# Optimum negative transfer-gate bias from four dark-current readings

**Model.** In a four-transistor pixel at fixed temperature, let $V\ge 0$ be the magnitude of the negative transfer-gate bias, between 0 and 1 V. The dark current, counted in electrons per second, is the sum of a surface term and a tunnelling term:

$$I(V)=I_s e^{-V/v_s}+I_t e^{V/v_t},\qquad I_s,I_t,v_s,v_t>0 .$$

**Result.** If $I_sv_t>I_tv_s$ and the value below is less than 1 V, the minimum lies at

$$V^*=\frac{v_sv_t}{v_s+v_t}\ln\frac{I_sv_t}{I_tv_s},$$

where the surface-to-tunnelling ratio is $v_s/v_t$.

## Problem

These readings were made up for the exercise and rounded to two decimals. Their errors are independent with zero mean and standard uncertainty $u=$ 0.02 e⁻/s, rounding included.

| $k$ | $V_k=kh$ (V) | $I_k$ (e⁻/s) |
|---|---|---|
| 0 | 0 | 62.27 |
| 1 | 0.3 | 15.84 |
| 2 | 0.6 | 6.96 |
| 3 | 0.9 | 12.77 |

Find the four parameters, $V^*$ and their standard uncertainties.

## Solution

Put $a=e^{-h/v_s}$ and $b=e^{h/v_t}$, so that $I_k=I_sa^k+I_tb^k$. With $D=I_0I_2-I_1^2$,

$$\sigma=a+b=\frac{I_0I_3-I_1I_2}{D},\qquad q=ab=\frac{I_1I_3-I_2^2}{D}.$$

Here $\sigma=$ 3.753 and $q=$ 0.8430. The roots of $z^2-\sigma z+q=0$ are $a=$ 0.2399 and $b=$ 3.513. Then

$$I_s=\frac{bI_0-I_1}{b-a},\quad I_t=\frac{I_1-aI_0}{b-a},\quad v_s=-\frac{h}{\ln a},\quad v_t=\frac{h}{\ln b}.$$

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $I_s$ (e⁻/s) | 62.00 | 0.021 |
| $I_t$ (e⁻/s) | 0.2747 | 0.0071 |
| $v_s$ (mV) | 210.2 | 0.30 |
| $v_t$ (mV) | 238.7 | 1.6 |
| $V^*$ (mV) | 620.0 | 0.49 |

The optimum gate voltage is therefore −0.620 V, and the current ratio there is 0.880.

The bias magnitude $V$ is varied from 0 to 1 V in the plot of the dark current and its two terms, with $I_s$, $I_t$, $v_s$ and $v_t$ fixed at the values in the table above. The total passes through the four readings and has its minimum at $V^*=$ 0.620 V, close to the crossing of the falling surface term and the rising tunnelling term.

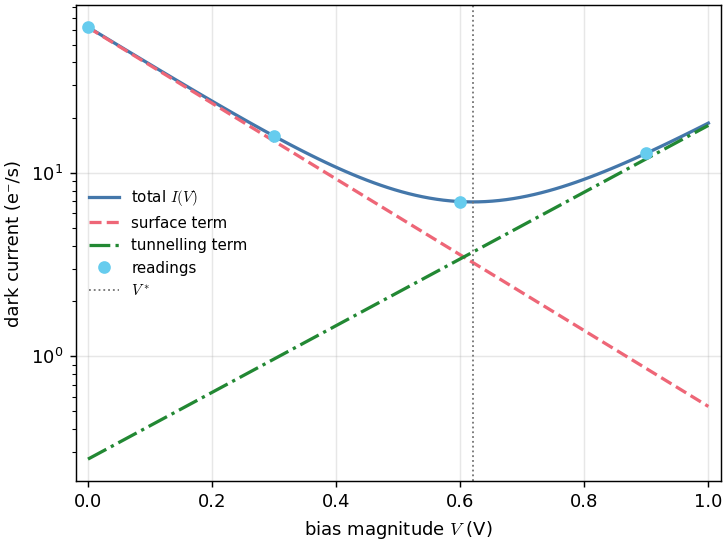

## Proof

**Minimum.** Setting $I'(V)=0$ gives

$$\frac{I_s}{v_s}e^{-V/v_s}=\frac{I_t}{v_t}e^{V/v_t}.$$

This is the stated ratio, and its logarithm gives $V^*$. The two conditions place $V^*$ between 0 and 1 V. Since $I''>0$, the minimum is unique.

**Inversion.** Both $a^k$ and $b^k$ obey $x_{k+2}=\sigma x_{k+1}-qx_k$, hence so does $I_k$. The cases $k=0,1$ are two linear equations for $\sigma$ and $q$, with the solution above. They are solvable because $D=I_sI_t(b-a)^2>0$. The data give $q>0$ and $1-\sigma+q<0$, so $0<a<1<b$. As $D>0$ and $I_0>0$, both amplitudes are positive.

**Errors.** For any cubic $C(z)=\sum_k c_kz^k$, to first order,

$$\sum_{k=0}^{3} c_k\,\delta I_k=C(a)\,\delta I_s+I_sC'(a)\,\delta a+C(b)\,\delta I_t+I_tC'(b)\,\delta b .$$

Choosing $C$ so that one term survives with unit factor isolates each error. With $d=b-a$, the cubics are

$$\begin{aligned}
\delta I_s:&\ \frac{(z-b)^2[d+2(z-a)]}{d^3}, &
\delta a:&\ \frac{(z-a)(z-b)^2}{I_sd^2},\\
\delta I_t:&\ \frac{(z-a)^2[d-2(z-b)]}{d^3}, &
\delta b:&\ \frac{(z-a)^2(z-b)}{I_td^2}.
\end{aligned}$$

Each standard uncertainty is $u\sqrt{\sum_k c_k^2}$. Further, $\delta v_s=v_s^2\,\delta a/(ha)$ and $\delta v_t=-v_t^2\,\delta b/(hb)$. Differentiating $V^*$ gives

$$\delta V^*=\frac{v_sv_t}{v_s+v_t}\left[\frac{\delta I_s}{I_s}-\frac{\delta I_t}{I_t}+\frac{V^*-v_s}{h}\frac{\delta a}{a}-\frac{V^*+v_t}{h}\frac{\delta b}{b}\right].$$

The four errors share the same readings, so their cubics are combined with these factors before the coefficients are squared. This gives $u(V^*)=$ 0.49 mV. Adding the four terms in quadrature, as if independent, would give 4.0 mV: the correlations make the optimum better determined than that sum suggests.